# Surface temperature of a thick polishing pad under friction heating and air cooling: limits and scaling

## Result

A pad fills $z>0$ and starts at the uniform temperature $T_i$. It has conductivity $k$, heat capacity per volume $C$, diffusivity $D=k/C$ and effusivity $e_p=\sqrt{kC}$. From $t=0$ its surface receives a constant friction flux $q$, the average over a platen orbit. It gives heat to air at temperature $T_i-\delta$ with a constant coefficient $h$, also an orbit average. Heat flows along $z$ alone, and the variation within an orbit is not resolved. The rise $\theta_s=T(0,t)-T_i$ is

$$\theta_s=\frac{q_*}{h}\,F(s),\qquad q_*=q-h\delta,\qquad s=\frac{h\sqrt t}{e_p},$$

$$F(s)=1-E(s),\qquad E(s)=e^{s^2}\,\mathrm{erfc}(s).$$

For air at the starting temperature of the pad, $\delta=0$ and $q_*=q$. The plateau is $\theta_\infty=q_*/h=q/h-\delta$.

The limits of each parameter, with the others fixed, are as follows.

| Limit | Rise $\theta_s$ with its first correction |
|---|---|
| $t\to0$, or $e_p\to\infty$ | $\dfrac{2q_*}{e_p}\sqrt{\dfrac t\pi}-\dfrac{q_*ht}{e_p^2}$ |
| $t\to\infty$, or $e_p\to0$ | $\dfrac{q_*}{h}-\dfrac{q_*e_p}{h^2\sqrt{\pi t}}$ |
| $h\to0$ | $\dfrac{2q}{e_p}\sqrt{\dfrac t\pi}-h\left[\dfrac{qt}{e_p^2}+\dfrac{2\delta}{e_p}\sqrt{\dfrac t\pi}\right]$ |
| $h\to\infty$ | $-\delta+\dfrac1h\left[q+\dfrac{\delta e_p}{\sqrt{\pi t}}\right]$ |

In $q$ and $\delta$ the rise is linear: $\theta_s=(q/h)F-\delta F$. For $q\ll h\delta$ the leading term is $-\delta F$ and friction supplies the correction $(q/h)F$. For $q\gg h\delta$ the two terms exchange roles.

The crossovers are:

- **Time:** the early and late leading terms meet at $s_\times=\sqrt\pi/2$, or $t_\times=\pi e_p^2/(4h^2)$.
- **Cooling coefficient:** at fixed $t$ the same condition reads $h_\times=\sqrt\pi\,e_p/(2\sqrt t)$.
- **Effusivity:** at fixed $t$ and $h$ it reads $e_\times=2h\sqrt{t/\pi}$.
- **Sign of the rise:** $\theta_s=0$ at all times when $h=h_0=q/\delta$. The pad warms for $h<h_0$ and cools for $h>h_0$.

## Dimensional analysis

Put $y=z/\sqrt D$ and $\theta=T-T_i$. The heat equation and the surface balance become

$$\partial_t\theta=\partial_y^2\theta,\qquad -e_p\,\partial_y\theta\big|_{y=0}=q-h(\theta_s+\delta)=q_*-h\theta_s .$$

The conductivity and heat capacity therefore enter the surface history through the product $kC=e_p^2$. Cold air enters through the reduced flux $q_*$.

Five quantities remain: $\theta_s$, $q_*$, $h$, $e_p$ and $t$. Their dimensions are built from three independent ones: power per area, temperature and time. Two dimensionless groups follow, $h\theta_s/q_*$ and $h\sqrt t/e_p$, so that $h\theta_s/q_*=F(s)$ before any equation is solved.

The two limiting powers also follow. If $h$ drops out at early times, $F$ must be proportional to $s$, which gives $\theta_s\propto q_*\sqrt t/e_p$. If $e_p$ drops out at late times, $F$ must be constant. The numerical factors and the corrections need the solution.

## Proof of the surface law

Let a hat denote the Laplace transform in time, with variable $p$. The solution that vanishes at depth is $\hat\theta=A\,e^{-y\sqrt p}$. The surface balance gives $e_p\sqrt p\,A=q_*/p-hA$. With $a=h/e_p$,

$$A=\frac{q_*}{p\,(h+e_p\sqrt p)}=\frac{q_*}{h}\left[\frac1p-\frac1{\sqrt p(\sqrt p+a)}\right].$$

To invert the second term, complete the square in the definition of erfc:

$$E(s)=\frac2{\sqrt\pi}\int_0^\infty e^{-u^2-2su}\,du .$$

For $s=a\sqrt t$ and $u=x/(2\sqrt t)$ this is

$$E(a\sqrt t)=\int_0^\infty e^{-ax}\,\frac{e^{-x^2/(4t)}}{\sqrt{\pi t}}\,dx .$$

The transform of $e^{-x^2/(4t)}/\sqrt{\pi t}$ is $e^{-x\sqrt p}/\sqrt p$. Integration over $x$ then gives $1/[\sqrt p(\sqrt p+a)]$, which is the required term. Hence $\theta_s=(q_*/h)[1-E(a\sqrt t)]$.

Keeping the factor $e^{-y\sqrt p}$ in the same steps gives the profile

$$\theta=\frac{q_*}{h}\left[\mathrm{erfc}\frac{y}{2\sqrt t}-e^{ay+a^2t}\,\mathrm{erfc}\left(\frac{y}{2\sqrt t}+a\sqrt t\right)\right].$$

## Proof of the limits

**Small $s$.** Differentiation gives $E'=2sE-2/\sqrt\pi$, so

$$F'=\frac2{\sqrt\pi}-2sE .$$

The integral for $E$ shows that $0<E<1$ for $s>0$. Integrating $F'$ from $F(0)=0$ yields

$$\frac{2s}{\sqrt\pi}-s^2<F<\frac{2s}{\sqrt\pi}.$$

Inserting $E=1-F$ with $F=2s/\sqrt\pi+O(s^2)$ and integrating again gives the next term:

$$F=\frac{2s}{\sqrt\pi}-s^2+\frac{4s^3}{3\sqrt\pi}+O(s^4).$$

**Large $s$.** In the integral for $E$, use $1-u^2<e^{-u^2}<1$ for $u>0$. The two elementary integrals give

$$\frac1{\sqrt\pi\,s}\left(1-\frac1{2s^2}\right)<E<\frac1{\sqrt\pi\,s}.$$

The relative deficit $1-\theta_s/\theta_\infty=E$ thus tends to $1/(\sqrt\pi\,s)$, and the approach to the plateau is algebraic. The flux conducted into the pad is $q_*-h\theta_s=q_*E$, so it decays as $t^{-1/2}$.

The plot below shows the scaled rise $F=h\theta_s/q_*$ against $s=h\sqrt t/e_p$ on logarithmic axes, together with the leading terms of the two limits. The full result stays below both and bends gradually from one to the other. At their crossing, $s_\times=\sqrt\pi/2$, it has reached only 0.539 of the plateau.

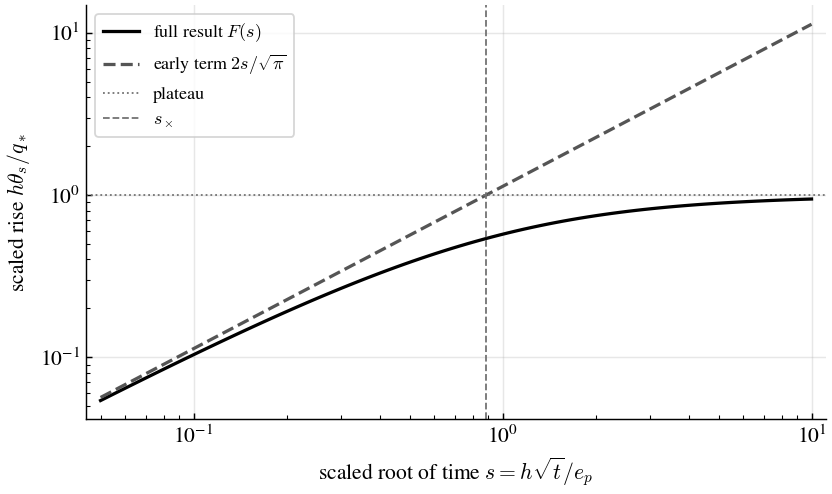

Multiplying these expansions by $q_*/h$ gives the first two rows of the table of limits. For the rows in $h$, the factor $q_*=q-h\delta$ must be expanded as well. At small $h$,

$$\left(\frac qh-\delta\right)\left(\frac{2s}{\sqrt\pi}-s^2\right)$$

is kept to first order in $h$. At large $h$,

$$\left(\frac qh-\delta\right)\left(1-\frac{e_p}{h\sqrt{\pi t}}\right)$$

is kept to order $1/h$. The next term there is $-qe_p/(h^2\sqrt{\pi t})$.

**Time to a small deficit.** Set $E=\varepsilon$. The late expansion gives $\sqrt\pi\,\varepsilon s=1-1/(2s^2)+O(s^{-4})$. Squaring, with $s^2=1/(\pi\varepsilon^2)$ in the correction, gives

$$t_\varepsilon=\frac{e_p^2}{h^2}\left[\frac1{\pi\varepsilon^2}-1+O(\varepsilon^2)\right].$$

In leading order, a tenfold smaller deficit takes a hundredfold longer time.

## When a pad of finite thickness counts as thick

Let the pad have thickness $L$ and let its back be held at $T_i$. Subtract its temperature from the half-space solution and call the difference $w$. It starts at zero, obeys the heat equation and satisfies $k\,\partial_zw=hw$ at $z=0$. At $z=L$ it equals the half-space rise.

A positive maximum of $w$ at $z=0$ would need $\partial_zw\le0$, against this condition. A negative minimum is excluded likewise. By the maximum principle, $|w|$ is bounded by the largest magnitude reached so far at $z=L$.

The second term of the profile equals $\int_0^\infty e^{-ax}e^{-(x+y)^2/(4t)}dx/\sqrt{\pi t}$. It lies between zero and its value at $a=0$, which is the first term. Therefore

$$|w(0,t)|\le|\theta_\infty|\,\mathrm{erfc}\frac{L}{2\sqrt{Dt}} .$$

The argument of erfc equals one at $t_L=L^2/(4D)$. Since $De_p^2=k^2$,

$$\frac{t_L}{t_\times}=\frac1\pi\left(\frac{hL}{k}\right)^2 .$$

The thermal crossover precedes $t_L$ if $hL/k>\sqrt\pi$. A late half-space regime with $t_\times\ll t\ll t_L$ needs $hL/k\gg\sqrt\pi$.

## Numbers for tungsten polishing with cooled air jets

Take a model polyurethane pad of thickness 12 mm. A tungsten-coated wafer is pressed on it at 20 kPa and slides at 1 m/s. The jets deliver air 4 K colder than the starting pad, and the back of the pad is held at its starting temperature.

The assumed parameters are:

- conductivity $k$ of 0.1 W/(m K) and heat capacity $C$ of 1.2 J/(cm³ K);
- cooling coefficient $h$ of 100 W/(m² K);
- friction coefficient $\mu_f$ of 0.4;
- fraction $\phi$ of an orbit spent under the wafer, 0.3;
- share $\chi$ of the friction heat that enters the pad, 0.5.

With pressure $P$ and speed $V$, the averaged flux is $q=\phi\chi\mu_fPV$, or 1200 W/m². The cold air reduces it to $q_*$ of 800 W/m². The plateau is 8 K above the start. The time scale $e_p^2/h^2$ is 12 s.

The proved inequalities bracket the rise. The lower bound uses the larger of $2s/\sqrt\pi-s^2$ and $1-1/(\sqrt\pi s)$. The upper bound uses the smaller of $2s/\sqrt\pi$ and $1-1/(\sqrt\pi s)+1/(2\sqrt\pi s^3)$.

| Time (s) | $s$ | Lower bound (K) | Rise $\theta_s$ (K) | Upper bound (K) |
|---|---|---|---|---|
| 1 | 0.289 | 1.94 | 2.06 | 2.61 |
| 10 | 0.913 | 3.06 | 4.38 | 6.02 |
| 60 | 2.24 | 5.98 | 6.14 | 6.18 |
| 120 | 3.16 | 6.57 | 6.64 | 6.64 |

The asymptotes cross at $t_\times$ of 9.42 s, where $F$ is 0.539. Half the plateau is reached at 7.10 s.

**Thickness.** Here $hL/k$ is 12 and $t_L$ is 432 s. At 60 s the finite thickness changes the surface temperature by at most 0.00118 K, and at 120 s by at most 0.0583 K.

The expansion for $t_\varepsilon$ puts a deficit of $1/10$ at 370 s and a deficit of $1/100$ at 3.82 × 10⁴ s. The second time lies beyond $t_L$. At $t_L$ the thickness bound has already grown to 0.157 of the plateau, so it does not secure the last hundredth of the approach for this pad.

**Cooling coefficient.** At 60 s the crossover $h_\times$ is 39.6 W/(m² K), and the sign change $h_0$ is 300 W/(m² K). The assumed $h$ lies between them, so the pad is past the thermal crossover and still warms. With $h=0$ the half-space rise at this time would be 30.3 K, against 6.14 K with the jets. In the opposite limit $h\to\infty$ the surface takes the air temperature, 4 K below the start.

These temperatures and times belong to the model pad with the assumed parameters.